# Minimum drive frequency for sputtering an insulating target

## Statement

An insulating target passes no steady current. The ions that sputter it leave their charge on its face, and this charge raises the potential of the face and wears away the negative bias that accelerates them. In a periodic discharge, electrons from the plasma cancel the ion charge within each period. The drive frequency therefore limits how much bias can be lost in between.

Let a target of thickness $d$ and relative permittivity $\varepsilon_r$ receive a constant ion current density $J$ while its backing electrode is driven at frequency $f$. The **bias loss** $\delta V$ is the peak-to-peak swing of that part of the surface potential which is due to the deposited charge. Three statements hold under premises P1 to P5 below.

**1. Bound for any waveform.** However the electron current is distributed over the period,

$$\delta V<\frac{Jd}{\varepsilon_r\varepsilon_0 f}.\tag{1}$$

A sufficient condition for the loss to stay below a tolerance $\Delta V$ is therefore

$$f>f_0=\frac{Jd}{\varepsilon_r\varepsilon_0\,\Delta V}.\tag{2}$$

**2. Threshold for a given waveform.** Suppose that no electrons arrive during one interval that fills a fraction $\beta$ of the period, with $0<\beta<1$, and that the electron current density is at least $J$ during the rest. Let $\kappa$ be the ratio of the sheath capacitance to the target capacitance. Then

$$\delta V=\frac{\beta}{1+\kappa}\,\frac{Jd}{\varepsilon_r\varepsilon_0 f},\tag{3}$$

and the necessary and sufficient condition for $\delta V<\Delta V$ is

$$f>f_{\min}=\frac{\beta}{1+\kappa}\,f_0 .\tag{4}$$

**3. Limiting case.** When the electrons arrive in a vanishingly short burst ($\beta\to1$) and the sheath capacitance vanishes ($\kappa\to0$), the loss per period tends to $Jd/(\varepsilon_r\varepsilon_0 f)$ and $f_{\min}$ tends to $f_0$. No frequency lower than $f_0$ can thus replace it in (2) for all waveforms and sheaths.

## Premises and conventions

SI units are used. Charges, currents and capacitances are taken per unit area of the target.

- **P1, geometry.** The system is planar and the electric field $E$ is the negative gradient of a potential that depends on the normal coordinate $x$ and the time $t$. The backing electrode at $x=0$ has potential $V_b(t)$. The target fills $0<x<d$, and its face has potential $V_s(t)$. The plasma begins at $x=d+s$ and is the zero of potential. Fields are positive along $+x$.
- **P2, target.** The target is a uniform linear dielectric with no conduction and no free charge in its bulk. One principal axis of its permittivity lies along $x$, and the value $\varepsilon_r$ along that axis is independent of frequency.
- **P3, sheath.** The sheath is modelled as a gap of fixed width $s$ and permittivity $\varepsilon_0$, with a space charge density $\rho(x)$ that does not change in time. By continuity, the conduction current is then the same at every plane of the gap.
- **P4, particle currents.** Ions bring positive charge to the face at the constant rate $J>0$. Electrons bring negative charge at a rate $j_e(t)\ge0$, a bounded and piecewise continuous function that is treated as given. The face emits no charge. The net current density onto the face is $j=J-j_e$.
- **P5, periodic state.** All potentials, fields and currents have the period $T=1/f$. The angular frequency is $\omega=2\pi f$ and the phase is $\theta=\omega t$.

The capacitances of the target and the sheath, their sum and their ratio are

$$C_d=\frac{\varepsilon_r\varepsilon_0}{d},\qquad C_s=\frac{\varepsilon_0}{s},\qquad C=C_d+C_s,\qquad \kappa=\frac{C_s}{C_d}=\frac{d}{\varepsilon_r s}.\tag{5}$$

Both derivations show that the face follows the electrode with the divider ratio $C_d/C$ and carries in addition a potential that is set by the particle currents. This additional part is defined by

$$u(t)=V_s(t)-\frac{C_d}{C}V_b(t)-\text{const},\qquad \delta V=\max u-\min u,\tag{6}$$

with the constant chosen so that $u$ has zero mean. While $V_b$ is held fixed, a rise of $u$ is an equal rise of $V_s$, that is, an equal loss of negative bias.

## First derivation: Gauss's law and the surface charge

This route finds the surface potential from the charge present at one instant and then follows that charge in time.

**Field in the target.** The bulk holds no free charge, so Gauss's law makes the field uniform:

$$E_d=\frac{V_b-V_s}{d}.$$

**Field in the sheath.** Let $E_+$ be the field just outside the face. Gauss's law in the gap gives

$$E(x)=E_++\frac{1}{\varepsilon_0}\int_d^x\rho(x')\,dx'.$$

The integral of $E$ across the gap equals $V_s$, because the plasma is at zero potential. Exchanging the order of the two integrations and solving for $E_+$ gives

$$\varepsilon_0E_+=C_sV_s-q,\qquad q=\frac1s\int_d^{d+s}(d+s-x)\,\rho(x)\,dx .$$

By P3 the quantity $q$ is a constant.

**Jump at the face.** The free surface charge $\sigma$ equals the jump of the electric displacement:

$$\sigma=\varepsilon_0E_+-\varepsilon_r\varepsilon_0E_d=C_sV_s-q-C_d(V_b-V_s).\tag{7}$$

Solving for the surface potential yields

$$V_s=\frac{C_d}{C}V_b+\frac{\sigma+q}{C}.$$

Comparison with (6) shows that $u$ equals $\sigma/C$ up to a constant.

**Charge conservation.** No charge leaves the face through the target, so $d\sigma/dt=J-j_e$ and

$$C\,\frac{du}{dt}=J-j_e(t).\tag{8}$$

In the periodic state $u$ returns to its starting value after one period. Integrating (8) over a period then gives the balance

$$\int_0^T j_e\,dt=JT.\tag{9}$$

**The bound.** If $u$ is constant, (1) holds at once. Otherwise let $u$ have a minimum at $t_1$ and let $t_2$ be the next time at which it reaches its maximum, so that $0<t_2-t_1<T$. Since $j_e\ge0$,

$$\delta V=\frac1C\int_{t_1}^{t_2}(J-j_e)\,dt\le\frac{J(t_2-t_1)}{C}<\frac{J}{fC}.$$

Because $C>C_d$, the last expression is smaller than $J/(fC_d)=Jd/(\varepsilon_r\varepsilon_0f)$. This proves (1). For $f>f_0$ the right side of (1) is smaller than $\Delta V$, which proves (2).

**The threshold.** Let the interval without electrons be $0<t<\beta T$. There (8) describes a linear ramp of slope $J/C$, and $u$ rises by

$$u(\beta T)-u(0)=\int_0^{\beta T}\frac JC\,dt=\frac{\beta J}{fC}.\tag{10}$$

In the rest of the period $j_e\ge J$, so $u$ does not increase, and by (9) it comes back to $u(0)$. The minimum is therefore at the start of the ramp and the maximum at its end, and (10) is the whole swing. With $C=(1+\kappa)\varepsilon_r\varepsilon_0/d$ it becomes (3). The loss (3) falls monotonically with $f$ and equals $\Delta V$ at $f_{\min}$, which proves (4). Statement 3 follows by taking the limits in (3) and (4).

If the condition $j_e\ge J$ is dropped, (10) is still a difference between two values of $u$ and hence a lower bound on $\delta V$. The inequality $f>f_{\min}$ then remains necessary.

## Second derivation: harmonic response to the total current

This route uses neither the surface charge nor any equation of the first derivation. It finds the response of the target and sheath to each harmonic of the current and sums the harmonics.

**Harmonics.** Write each periodic quantity as a Fourier series,

$$X(\theta)=\sum_{n=-\infty}^{\infty}X_ne^{in\theta},\qquad X_n=\frac1{2\pi}\int_0^{2\pi}X(\theta)\,e^{-in\theta}\,d\theta .$$

A time derivative multiplies the coefficient $X_n$ by $in\omega$.

**Total current.** By the Ampère–Maxwell law, the sum of the conduction and displacement current densities is the curl of the magnetic field and has no divergence. In planar geometry its $x$ component $K$ is therefore the same at every plane.

In the target there is no conduction, so $K_n=in\omega\varepsilon_r\varepsilon_0E_n$. Averaging over the thickness gives

$$K_n=in\omega C_d\,(V_{b,n}-V_{s,n}).$$

In the gap the conduction current along $+x$ is $-j$, because $j$ is counted toward the face. Averaging over the gap gives

$$K_n=-j_n+in\omega C_sV_{s,n}.$$

**The mean.** For $n=0$ the first expression vanishes. The second then requires $j_0=0$, so the mean of $j_e$ over a period equals $J$.

**The response.** For $n\ne0$, equating the two expressions gives

$$V_{s,n}=\frac{C_d}{C}V_{b,n}+\frac{j_n}{in\omega C}.$$

The first term is the divided drive that (6) subtracts. The constant ion current has no harmonics with $n\neq0$, so $j_n=-j_{e,n}$ and

$$u_n=\frac{j_n}{in\omega C}=-\frac{j_{e,n}}{in\omega C},\qquad u_0=0.\tag{11}$$

Each harmonic of the particle current thus sees the target and the sheath in parallel. The sequences $j_n$ and $1/n$ are both square-summable, so by the Cauchy–Schwarz inequality the series for $u$ converges absolutely and $u$ is continuous.

**Summation.** Insert the integral for $j_{e,n}$ into (11) and combine the terms $n$ and $-n$. The sum that appears is the Fourier series of a sawtooth,

$$g(\varphi)=-2\sum_{n=1}^{\infty}\frac{\sin n\varphi}{n}=\varphi-\pi\qquad(0<\varphi<2\pi),$$

continued with period $2\pi$. Its partial sums are uniformly bounded and $j_e$ is bounded, so dominated convergence allows the sum and the integral to be exchanged:

$$u(\theta)=\frac{1}{2\pi\omega C}\int_0^{2\pi}j_e(\theta')\,g(\theta-\theta')\,d\theta'.\tag{12}$$

**The bound.** The weight $j_e/(2\pi J)$ is non-negative and integrates to one. Equation (12) therefore says that $u$ is $J/(\omega C)$ times a weighted average of $g$. Since $|g|<\pi$,

$$|u|<\frac{\pi J}{\omega C}=\frac{J}{2fC}.$$

The swing is then less than $J/(fC)$, which is less than $J/(fC_d)$. This proves (1) and (2). The factor $2\pi$ in the reactance $1/(\omega C)$ cancels against the height $2\pi$ of the sawtooth, which is why the condition contains $f$ and not $\omega$.

**The threshold.** For $\theta$ and $\theta'$ between $0$ and $2\pi$, the kernel equals $\theta-\theta'+\pi$ when $\theta'>\theta$ and is smaller by $2\pi$ when $\theta'<\theta$. Equation (12) becomes

$$u(\theta)=\frac{J}{\omega C}\,(\theta+\pi-\bar\theta)-\frac{1}{\omega C}\int_0^\theta j_e\,d\theta',\qquad \bar\theta=\frac{1}{2\pi J}\int_0^{2\pi}\theta' j_e\,d\theta',$$

where $\bar\theta$ is the mean arrival phase of the electrons. Let $j_e$ vanish for $0<\theta<2\pi\beta$. In that interval the integral term is zero and $u$ rises linearly. Beyond it $j_e\ge J$, so the integral term grows at least as fast as the linear term and $u$ does not increase. The swing is

$$\delta V=u(2\pi\beta)-u(0)=\frac{2\pi\beta J}{\omega C}=\frac{\beta J}{fC}.$$

With (5) this is (3). Setting it below $\Delta V$ gives (4), and the limits $\beta\to1$ and $\kappa\to0$ give statement 3.

## What each route assumes

Both routes rest on the planar geometry, on the absence of conduction through the target and on the sign condition $j_e\ge0$. Neither needs the shape of $V_b(t)$ or a law for the electron current, since the drive enters the loss through the given function $j_e$. They use the remaining premises at different steps.

| Item | First route | Second route |
|---|---|---|
| Field law | Gauss's law, with conservation of surface charge | Continuity of the total current |
| Dielectric response | Displacement follows the field instantaneously | Linear and time-invariant; one value of $\varepsilon_r$ is needed for the summation |
| Sheath | Field at the face is fixed by the present $V_s$ | Linear capacitance, with uniform conduction current |
| Periodicity | Needed for the balance and the swing, not for (8) | Needed from the first step |
| Origin of the bound | The rise lasts less than one period | The sawtooth kernel is bounded |

**Reach of the first route.** Equation (8) holds without P5 and so describes a transient. If the electrode is held at a fixed potential and the face starts at $V_s=-V_0$, ions without electrons bring the face to the plasma potential in the time

$$t_0=\frac{CV_0}{J}.\tag{13}$$

A constant electrode voltage therefore cannot maintain the bias against an uncompensated ion current.

The first route also admits a nonlinear sheath. Replace $C_sV_s-q$ in (7) by any differentiable function $Q(V_s)$ with $Q'\ge0$. At fixed $V_b$, differentiation gives

$$\frac{dV_s}{dt}=\frac{J-j_e}{C_d+Q'}\le\frac{J}{C_d}.$$

The bias lost during any interval of constant drive shorter than a period then still obeys (1).

**Reach of the second route.** Equation (11) treats each harmonic separately. For a dispersive target it holds with $C$ replaced by the complex value $C_n$ at the frequency $nf$, provided the divided drive in (6) is also subtracted harmonic by harmonic. Parseval's theorem then gives the mean square ripple,

$$\langle u^2\rangle=2\sum_{n=1}^\infty\frac{|j_n|^2}{n^2\omega^2|C_n|^2}.$$

The step from (11) to the sawtooth (12) requires the same real $C$ for all harmonics, and this is where the second route uses the frequency independence in P2.

## Two electron pulses worked by both routes

**Flat pulse.** Let the electron current be $J/(1-\beta)$ for $|\theta|<a$, with $a=\pi(1-\beta)$, and zero in the rest of the period. The first route gives the swing (10) directly. For the second route the coefficients are $j_n=-J\sin(na)/(na)$, and (11) gives

$$u(\theta)=-\frac{2J}{a\omega C}\sum_{n=1}^\infty\frac{\sin na\,\sin n\theta}{n^2}.$$

The extremes lie at the edges $\theta=\pm a$ of the pulse. The Fourier sum $\sum_{n\ge1}\sin^2(na)/n^2=a(\pi-a)/2$, valid for $0\le a\le\pi$, yields

$$\delta V=\frac{4J}{a\omega C}\,\frac{a(\pi-a)}{2}=\frac{\beta J}{fC},$$

in agreement with (10). For $a\to0$ the fundamental alone has a swing of $4J/(\omega C)$, which is the fraction $2/\pi$ of the full loss.

**Smooth pulse.** Let $j_e=Je^{A\cos\theta}/I_0(A)$, where $I_n$ is the modified Bessel function and $A>0$ sets the sharpness. This current has mean $J$ and vanishes nowhere, so statement 1 applies but the conditions of statement 2 are not met. Define an effective fraction by $\delta V=\beta_{\rm eff}J/(fC)$.

The net current changes sign at $\theta=\pm\theta_*$, where $\cos\theta_*=\ln I_0(A)/A$, and these are the extremes of $u$. The first route integrates the net current between them. The second inserts $j_n=-JI_n(A)/I_0(A)$ into (11). The two results are

$$\beta_{\rm eff}=\frac1\pi\int_{\theta_*}^{\pi}\left(1-\frac{e^{A\cos\theta}}{I_0(A)}\right)d\theta,\qquad \beta_{\rm eff}=\frac2\pi\sum_{n=1}^\infty\frac{I_n(A)}{I_0(A)}\,\frac{\sin n\theta_*}{n}.$$

For an assumed $A$ = 50, the crossing is at $\theta_*$ = 0.341 rad. The integral gives 0.87476 and the series gives 0.87476. The common value is below one, as the bound requires.

## Example: an alumina target

Take an Al₂O₃ target of thickness 3 mm under an ion current density of 2 mA/cm². The target is modelled as a corundum crystal with its $c$ axis normal to the face. The compiled static dielectric constant along that axis is $\varepsilon_r$ = 11.614 (listed by Stokey 2021, temperature not stated), and by P2 the model uses this value for all harmonics.

The target capacitance is $C_d$ = 3.43 pF/cm², so the ramp slope cannot exceed $J/C_d$ = 0.583 V/ns. For an assumed tolerance $\Delta V$ = 100 V, equation (2) gives

$f_0$ = **5.83 MHz**.

For the threshold (4), take an assumed sheath width $s$ = 2 mm and an assumed electron-free fraction $\beta$ = 0.9. Then $\kappa$ = 0.129, the total capacitance is $C$ = 3.87 pF/cm², and the model's threshold is $f_{\min}$ = 4.65 MHz. With $\beta=1/2$ and the same sheath it is 2.58 MHz. The table gives the losses for $\beta$ = 0.9 at four drive frequencies.

| $f$ (MHz) | Bound (1) (V) | Model loss (3) (V) | Loss below tolerance |
|---|---|---|---|
| 2 | 292 | 233 | no |
| 5 | 117 | 93.0 | yes |
| 13.56 | 43.0 | 34.3 | yes |
| 27.12 | 21.5 | 17.1 | yes |

The second row lies between $f_{\min}$ and $f_0$. There the model meets the tolerance although the bound exceeds it, which shows that (2) is sufficient without being necessary for a particular waveform.

Compared with the bound (1), the model loss (3) is lower by the same factor $\beta/(1+\kappa)$ at every drive frequency, so the two form parallel lines on logarithmic axes, drawn here for $d$ = 3 mm, $J$ = 2 mA/cm² and $s$ = 2 mm. The bound falls to the tolerance of 100 V at $f_0$ = 5.83 MHz, while the loss for $\beta$ = 0.9 reaches it already at $f_{\min}$ = 4.65 MHz. Shortening the electron-free interval to $\beta=1/2$ moves the crossing down to 2.58 MHz.

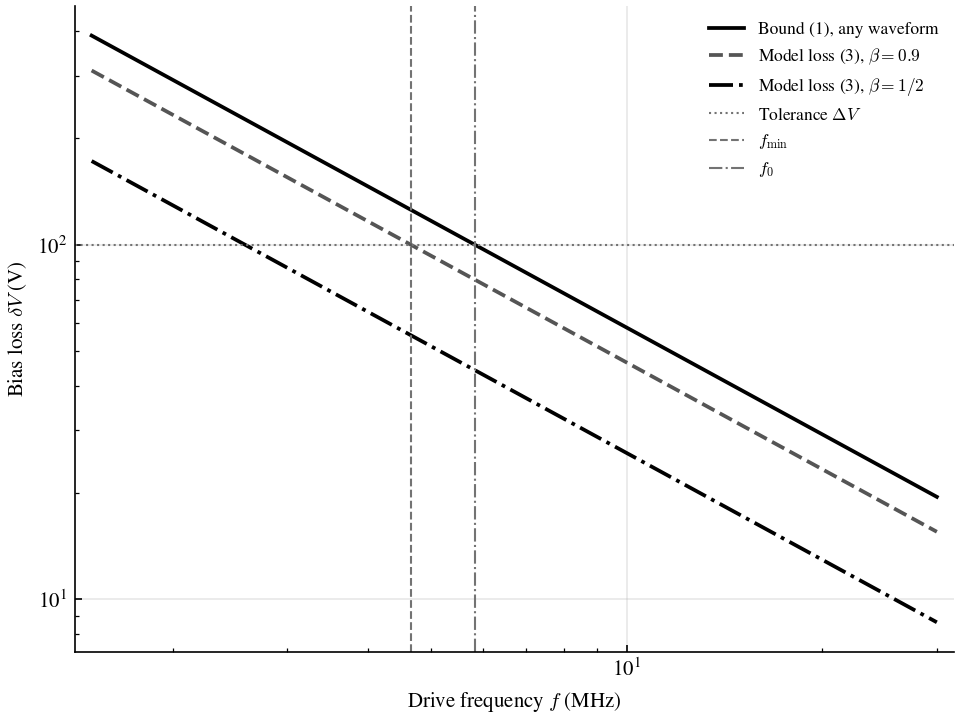

Condition (2) can also be solved for the thickness or the current. At 13.56 MHz and the same tolerance, it is met for thicknesses below $\varepsilon_r\varepsilon_0f\Delta V/J$ = 6.97 mm at the given current density. At the given thickness it is met for current densities below $\varepsilon_r\varepsilon_0f\Delta V/d$ = 4.65 mA/cm².

Finally, let the electrode potential be constant during the electron-free interval, with an assumed initial bias $V_0$ = 500 V. By (13) the ions would remove this bias in $t_0$ = 968 ns, which is longer than the electron-free interval in every row of the table. Suppose that the ions carry one elementary charge $e$, start from rest at the plasma edge and cross the gap instantaneously and without collisions. They then arrive with energy $-eV_s$. Because their flux is constant and the ramp is linear, the ions of this interval are spread uniformly in energy over a width $e\,\delta V$. At 13.56 MHz the model's impact energies run from 500 eV down to 466 eV, with a mean of $e(V_0-\delta V/2)$ = 483 eV.